# Worst-case overpolish from thickness and rate nonuniformity

A wafer is polished as a whole, so the site that clears first stays under the pad until the site that clears last is done. The problems below bound this waiting time, convert it into dishing and erosion, and apply it to trench-fill oxide over a nitride stop layer.

## Model and conventions

A *site* is a region of the wafer described by one film thickness and one removal rate. A site *clears* when the oxide above its nitride is gone, and any polishing of that site afterwards is *overpolish*. Four premises hold throughout.

1. At time $t=0$ the oxide surface is flat within each site. Its height above the top of the nitride, the *overburden*, is $T(1+x)$, with $-a\le x\le a$.
2. Flat oxide at a site is removed at the blanket rate $r=R(1+y)$, with $-b\le y\le b$. This rate is constant in time.
3. The relative half-ranges obey $0\le a<1$ and $0\le b<1$. They are bounds on the deviations, and every pair $(x,y)$ within them is admissible.
4. All sites start and stop together, and every site must be clear at the stop.

## Problem 1. The clearing time and its limits

Express $T$, $a$, $R$ and $b$ through the extreme thicknesses and rates. Then find the clearing time of a site and its smallest and largest admissible values.

**Solution.** The extreme thicknesses are $T_{\min}=T(1-a)$ and $T_{\max}=T(1+a)$. Adding and subtracting them, and doing the same for the rates, gives

$$T=\frac{T_{\max}+T_{\min}}{2},\qquad a=\frac{T_{\max}-T_{\min}}{T_{\max}+T_{\min}},$$

$$R=\frac{R_{\max}+R_{\min}}{2},\qquad b=\frac{R_{\max}-R_{\min}}{R_{\max}+R_{\min}}.$$

Thus $T$ and $R$ are the midpoints of their ranges.

At time $t$ the overburden left at a site is $T(1+x)-R(1+y)t$. It reaches zero at

$$t_c(x,y)=t_0\,\frac{1+x}{1+y},\qquad t_0=\frac{T}{R}, \tag{1}$$

where $t_0$ is the nominal clearing time. Both $1+x$ and $1+y$ are positive by premise 3, so $t_c$ rises with $x$ and falls with $y$. The earliest possible site is therefore the thin, fast one, $(x,y)=(-a,b)$, and the latest is the thick, slow one, $(a,-b)$:

$$t_{\min}=t_0\,\frac{1-a}{1+b},\qquad t_{\max}=t_0\,\frac{1+a}{1-b}. \tag{2}$$

A polish that lasts $t_{\max}$ clears every admissible site, and any shorter polish leaves oxide on the thick, slow one.

## Problem 2. The worst-case wait

(a) How long does the first possible site to clear wait for the last? (b) By how much does an estimate linear in $a$ and $b$ miss this time? (c) Suppose that the first clearing on a wafer is detected. What is the shortest fixed time that must be added to guarantee that the wafer is clear?

**Solution.** (a) Measure both limits from the nominal time. From Eq. (2),

$$t_{\max}-t_0=t_0\,\frac{a+b}{1-b},\qquad t_0-t_{\min}=t_0\,\frac{a+b}{1+b}.$$

For $b>0$ the late part of the window is longer than the early part, by the factor $(1+b)/(1-b)$. The wait is the sum of the two parts. Since

$$\frac{1}{1-b}+\frac{1}{1+b}=\frac{2}{1-b^2},$$

the worst-case overpolish time is

$$\boxed{\Delta t=t_{\max}-t_{\min}=\frac{T}{R}\,\frac{2(a+b)}{1-b^2}} \tag{3}$$

Under premises 1 to 4, this holds for all $a$ and $b$ in the stated ranges.

(b) Expansion to first order gives $\Delta t_{\rm lin}=2t_0(a+b)$, in which the two half-ranges add with equal weight. By Eq. (3), $\Delta t_{\rm lin}=(1-b^2)\Delta t$. The linear estimate falls short by the fraction $b^2$ of the true wait.

(c) Let the first clearing occur at $t_1$. Because $t_1\ge t_{\min}$, we have $t_1+\Delta t\ge t_{\max}$, so adding $\Delta t$ clears the wafer. A wafer that contains both the thin, fast site and the thick, slow site needs the whole of $\Delta t$, so no shorter fixed time gives the guarantee. Relative to the earliest possible clearing time, the addition is

$$\frac{\Delta t}{t_{\min}}=\frac{2(a+b)}{(1-a)(1-b)}. \tag{4}$$

## Problem 3. Opposed and matched profiles

Let a coordinate $u$ run from $-1$ at the wafer center to $+1$ at the edge, and take $x=au$ and $y=\beta u$. Find the spread of clearing times for *opposed* profiles, $\beta=-b$, and for *matched* profiles, $\beta=+b$.

**Solution.** Equation (1) becomes

$$t_c(u)=t_0\,\frac{1+au}{1+\beta u},\qquad \frac{dt_c}{du}=t_0\,\frac{a-\beta}{(1+\beta u)^2}.$$

The derivative keeps one sign across the wafer, so the extremes lie at the center and the edge. Their separation is

$$|t_c(1)-t_c(-1)|=t_0\left|\frac{1+a}{1+\beta}-\frac{1-a}{1-\beta}\right|=t_0\,\frac{2|a-\beta|}{1-\beta^2}.$$

With opposed profiles the thickest oxide meets the lowest rate, and the spread equals $\Delta t$. The bound of Eq. (3) is therefore reached by a smooth profile. With matched profiles the thickest oxide meets the highest rate, and the spread is

$$\Delta t_{\rm m}=t_0\,\frac{2|a-b|}{1-b^2}. \tag{5}$$

It vanishes for $a=b$. The two wafers have the same thickness range and the same rate range, so the ranges fix the bound, while the pairing of thickness with rate fixes the spread of a particular wafer.

## Problem 4. From waiting time to overpolish depth

Define the *overpolish depth* $w$ of a site as its blanket oxide rate multiplied by its overpolish time. (a) Find the largest $w$ when the polish stops at $t_{\max}$. (b) Find the largest $w$ on a matched wafer with $b\ge a$, first when the polish stops at that wafer's own last clearing, and then when it continues to $t_{\max}$.

**Solution.** (a) With Eq. (1),

$$w=R(1+y)\,(t_{\max}-t_c)=R(1+y)\,t_{\max}-T(1+x).$$

This rises with $y$ and falls with $x$. The thin, fast site, which waits longest, therefore also has the largest depth:

$$w^*=R(1+b)\,\Delta t=\frac{2T(a+b)}{1-b}. \tag{6}$$

The nominal rate has dropped out. At fixed $a$ and $b$, a higher $R$ shortens the wait and leaves $w^*$ unchanged. The sensitivities to the two half-ranges are

$$\frac{\partial w^*}{\partial a}=\frac{2T}{1-b},\qquad \frac{\partial w^*}{\partial b}=\frac{2T(1+a)}{(1-b)^2}.$$

An increment in $b$ thus costs $(1+a)/(1-b)$ times as much depth as an equal increment in $a$.

(b) For $b\ge a$ the last clearing occurs at $u=-1$, at the time $t_0(1-a)/(1-b)$. At that moment $w$ is linear in $u$ and zero at $u=-1$, so its largest value lies at $u=+1$:

$$w_{\rm m}=R(1+b)\,\Delta t_{\rm m}=\frac{2T(b-a)}{1-b}. \tag{7}$$

Continuing to $t_{\max}$ adds the time $2at_0/(1-b)$. The site at $u=+1$ is the fastest and gains the most depth, reaching

$$w_{\rm m}'=w_{\rm m}+\frac{2Ta(1+b)}{1-b}=\frac{2Tb(1+a)}{1-b}. \tag{8}$$

## Problem 5. Dishing of the trench oxide

After clearing, a site exposes nitride on an area fraction $\rho$, with $0<\rho<1$, and trench oxide on the rest. Define the *erosion* $E$ as the nitride thickness lost and the *dishing* $\delta$ as the depth of the oxide surface below the neighboring nitride surface. The oxide then lies $Z=E+\delta$ below the original top of the nitride. Add these premises:

- Both materials obey Preston's law: the rate is $kpV$, with local pressure $p$, sliding speed $V$ and a coefficient $k$ independent of both. The oxide coefficient is $S$ times that of the nitride at every site, with selectivity $S>1$.
- The mean pressure $P$ is the same at all sites, so the rate deviation $y$ comes from the product $kV$.
- The pad is a bed of independent linear springs with stiffness $K$ per unit area. Within a site, the nitride and oxide surfaces each stay flat.
- Neither the nitride nor the trench oxide is polished through.

Find $\delta$ as a function of $w$.

**Solution.** The springs over the nitride are compressed by $\delta$ more than those over the oxide. The pressures $p_{\rm n}$ on the nitride and $p_{\rm o}$ on the oxide therefore satisfy a spring relation and a load balance:

$$p_{\rm n}-p_{\rm o}=K\delta,\qquad \rho\,p_{\rm n}+(1-\rho)\,p_{\rm o}=P.$$

In terms of the pad compression length $h=P/K$, the solution is

$$p_{\rm n}=P\left[1+(1-\rho)\frac{\delta}{h}\right],\qquad p_{\rm o}=P\left[1-\rho\,\frac{\delta}{h}\right].$$

By Preston's law the oxide recedes at $r\,p_{\rm o}/P$ and the nitride at $r\,p_{\rm n}/(SP)$. Using $dw=r\,dt$ removes the local rate from both equations:

$$\frac{dZ}{dw}=1-\rho\,\frac{\delta}{h},\qquad \frac{dE}{dw}=\frac{1}{S}\left[1+(1-\rho)\frac{\delta}{h}\right]. \tag{9}$$

Subtract the second from the first and write $D=1+\rho(S-1)$:

$$\frac{d\delta}{dw}=\frac{S-1}{S}-\frac{D}{Sh}\,\delta.$$

The site is flat when it clears, so $\delta=0$ at $w=0$. The solution of this linear equation is

$$\delta(w)=\delta_\infty\left[1-\exp\left(-\frac{w}{\lambda}\right)\right],\qquad \delta_\infty=\frac{(S-1)h}{D},\qquad \lambda=\frac{Sh}{D}. \tag{10}$$

Dishing rises toward the limit $\delta_\infty$ over the characteristic depth $\lambda$. Since $\delta<\delta_\infty$, the oxide pressure stays above $P(1-\rho\delta_\infty/h)=P/D$, which is positive. The pad therefore keeps contact with the oxide, as the spring relation requires.

## Problem 6. Erosion and the worst site

Find $E(w)$. Then determine which site and which nitride fraction have the largest dishing and erosion, and how the selectivity affects dishing.

**Solution.** Multiply the first of Eqs. (9) by $1-\rho$ and the second by $\rho S$, and add. The terms in $\delta$ cancel:

$$(1-\rho)\,\frac{dZ}{dw}+\rho S\,\frac{dE}{dw}=1.$$

Integrating from $w=0$ and inserting $Z=E+\delta$ gives $DE+(1-\rho)\delta=w$, or

$$E(w)=\frac{w-(1-\rho)\,\delta(w)}{D}. \tag{11}$$

By Eq. (9) the slope of $E$ is at least $1/S$, and in Eq. (11) $\delta$ is not negative. Hence

$$\frac{w}{S}\le E\le\frac{w}{D}. \tag{12}$$

The lower bound is the loss of unpatterned nitride at the same overpolish depth. It grows without limit, so erosion continues while dishing saturates.

Both $\delta$ and $E$ increase with $w$. At a given $\rho$, their worst-case values are therefore $\delta(w^*)$ and $E(w^*)$, both at the thin, fast site.

To see the effect of the pattern, rewrite Eq. (10) as

$$\delta=\left(1-\frac1S\right)\int_0^w \exp\left(-\frac{w'}{\lambda}\right)dw',\qquad \lambda=\frac{h}{\rho+(1-\rho)/S}.$$

Lowering $\rho$ increases $\lambda$ and hence $\delta$ at every $w>0$. It also increases the product $(1-\rho)\delta$ in Eq. (9), and hence $E$. The lowest nitride fraction is thus the worst for both quantities. Raising $S$ increases the prefactor and $\lambda$, so a higher selectivity deepens the dishing at fixed $w$, $\rho$ and $h$.

## Problem 7. A uniformity budget

Dishing must not exceed $\delta_L$ and erosion must not exceed $E_L$. Turn these limits into a condition on $T$, $a$ and $b$.

**Solution.** By Problem 6 it is enough to treat the lowest nitride fraction in the layout. If $\delta_L<\delta_\infty$, inverting Eq. (10) gives the depth at which dishing reaches its limit:

$$W_\delta=-\lambda\,\ln\left(1-\frac{\delta_L}{\delta_\infty}\right). \tag{13}$$

If $\delta_L\ge\delta_\infty$, the dishing limit places no restriction on $w$.

The erosion limit is reached at the depth $W_E$ that solves $E(W_E)=E_L$. This root is unique because $E$ increases with $w$, and Eq. (12) places it between $DE_L$ and $SE_L$.

Let $W$ be the smaller of the two depths. Both limits are met at every admissible site when $w^*\le W$, which by Eq. (6) reads

$$2T(a+b)\le W(1-b).$$

Solving for the rate half-range, or for the overburden, gives the equivalent forms

$$b\le\frac{W-2Ta}{W+2T},\qquad T\le\frac{W(1-b)}{2(a+b)}. \tag{14}$$

If $W<2Ta$, the thickness variation alone exceeds the budget, and even $b=0$ fails.

## Problem 8. Trench-fill oxide over nitride

Consider a model trench-isolation stack with the following parameters. All are assumed, so the results belong to this model.

| Assumed parameter | Value |
|---|---|
| Oxide overburden $T$ | 300 nm |
| Thickness half-range $a$ | 0.04 |
| Blanket oxide rate $R$ | 3 nm/s |
| Rate half-range $b$ | 0.06 |
| Oxide-to-nitride selectivity $S$ | 20 |
| Pad compression length $h$ | 20 nm |
| Nitride thickness | 60 nm |
| Nitride fractions $\rho$ | 0.25, 0.5, 0.75 |

The trenches extend below the base of the nitride. Find the clearing window, the worst-case wait, and the dishing and erosion at the worst site.

**Solution.** The nominal clearing time is $t_0$ = 100.0 s. Equation (2) puts the earliest possible clearing at 90.57 s and the latest at 110.64 s. By Eq. (3), the worst-case wait is

$\Delta t$ = **20.07 s**.

The linear estimate is 20.00 s. By Eq. (4), the wait amounts to 22.2 % of the earliest clearing time.

During this wait the thin, fast site polishes at a blanket rate of 3.18 nm/s. Equation (6) gives an overpolish depth $w^*$ = 63.8 nm. Equations (10) and (11) then yield the following values.

| $\rho$ | $\delta_\infty$ (nm) | $\lambda$ (nm) | Dishing $\delta$ (nm) | Erosion $E$ (nm) | Oxide loss $Z$ (nm) |
|---|---|---|---|---|---|
| 0.25 | 66.1 | 69.6 | 39.7 | 5.92 | 45.6 |
| 0.5 | 36.2 | 38.1 | 29.4 | 4.68 | 34.1 |
| 0.75 | 24.9 | 26.2 | 22.7 | 3.81 | 26.5 |

Unpatterned nitride would lose $w^*/S$ = 3.19 nm. The lowest nitride fraction loses 1.86 times as much, because dishing transfers load from the oxide to the nitride.

Equations (10) and (11) convert overpolish depth into dishing and erosion, and the plot shows both against $w$ for the three nitride fractions, with $S$ = 20 and $h$ = 20 nm. Dishing bends toward its limit $\delta_\infty$, soonest at the highest $\rho$, while erosion keeps growing, and the lowest $\rho$ is the worst for both at every depth. The tabulated values lie on the line at $w^*$ = 63.8 nm, and every other admissible site lies to its left.

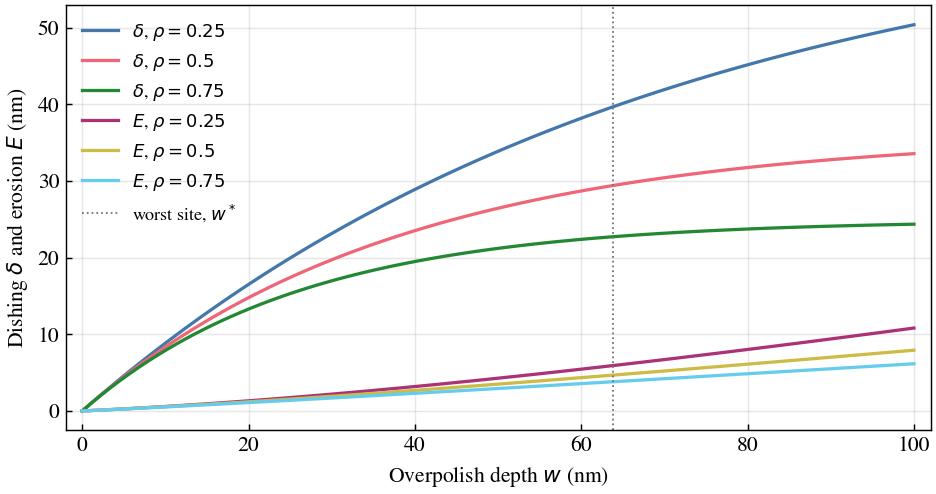

At that fraction, 54.1 nm of nitride remains, and the oxide surface stands 14.4 nm above the base of the nitride. Neither material is polished through, as Problem 5 requires.

The thick, slow site has just cleared at the stop and has $\delta=E=0$. On a wafer with opposed profiles, the tabulated dishing and erosion are therefore also the full ranges of these quantities across the wafer.

## Problem 9. Bringing the model stack within limits

Require $\delta_L$ = 25 nm and $E_L$ = 5 nm for the stack of Problem 8. Find the allowed overpolish depth, and assess four changes, each made alone: a narrower rate range, a thinner overburden, a selectivity raised to an assumed 80, and matched profiles.

**Solution.** The lowest nitride fraction, 0.25, governs, and its entries in the table exceed both limits. Equation (13) gives $W_\delta$ = 33.1 nm, and solving Eq. (11) gives $W_E$ = 56.2 nm. Dishing sets the tighter condition, so $W$ = 33.1 nm.

*Narrower rate range.* The thickness variation uses $2Ta$ = 24 nm, which is less than $W$. The first form of Eq. (14) then allows a rate half-range of at most 0.0143. At that value the worst-case wait is 10.9 s.

*Thinner overburden.* With $a$ and $b$ unchanged, the second form of Eq. (14) allows an overburden of at most 155 nm, with the surface still flat at the start. The wait is then 10.4 s.

*Higher selectivity.* Equations (3) and (6) do not contain $S$, so the wait and the overpolish depth are unchanged. Erosion falls to 1.53 nm, within its limit, but dishing rises to 42.9 nm. This change fails the dishing limit.

*Matched profiles.* Here $b>a$, and Eq. (5) gives a spread of 4.01 s. If the polish stops at the wafer's own last clearing, Eq. (7) gives $w_{\rm m}$ = 12.8 nm. Dishing is then 11.1 nm and erosion is 0.775 nm, both within their limits. If the same wafer is polished to $t_{\max}$, Eq. (8) gives $w_{\rm m}'$ = 39.8 nm, which exceeds $W$, and dishing reaches 28.8 nm. To meet the limits in this stack, matching the profiles must therefore be combined with a stop earlier than $t_{\max}$.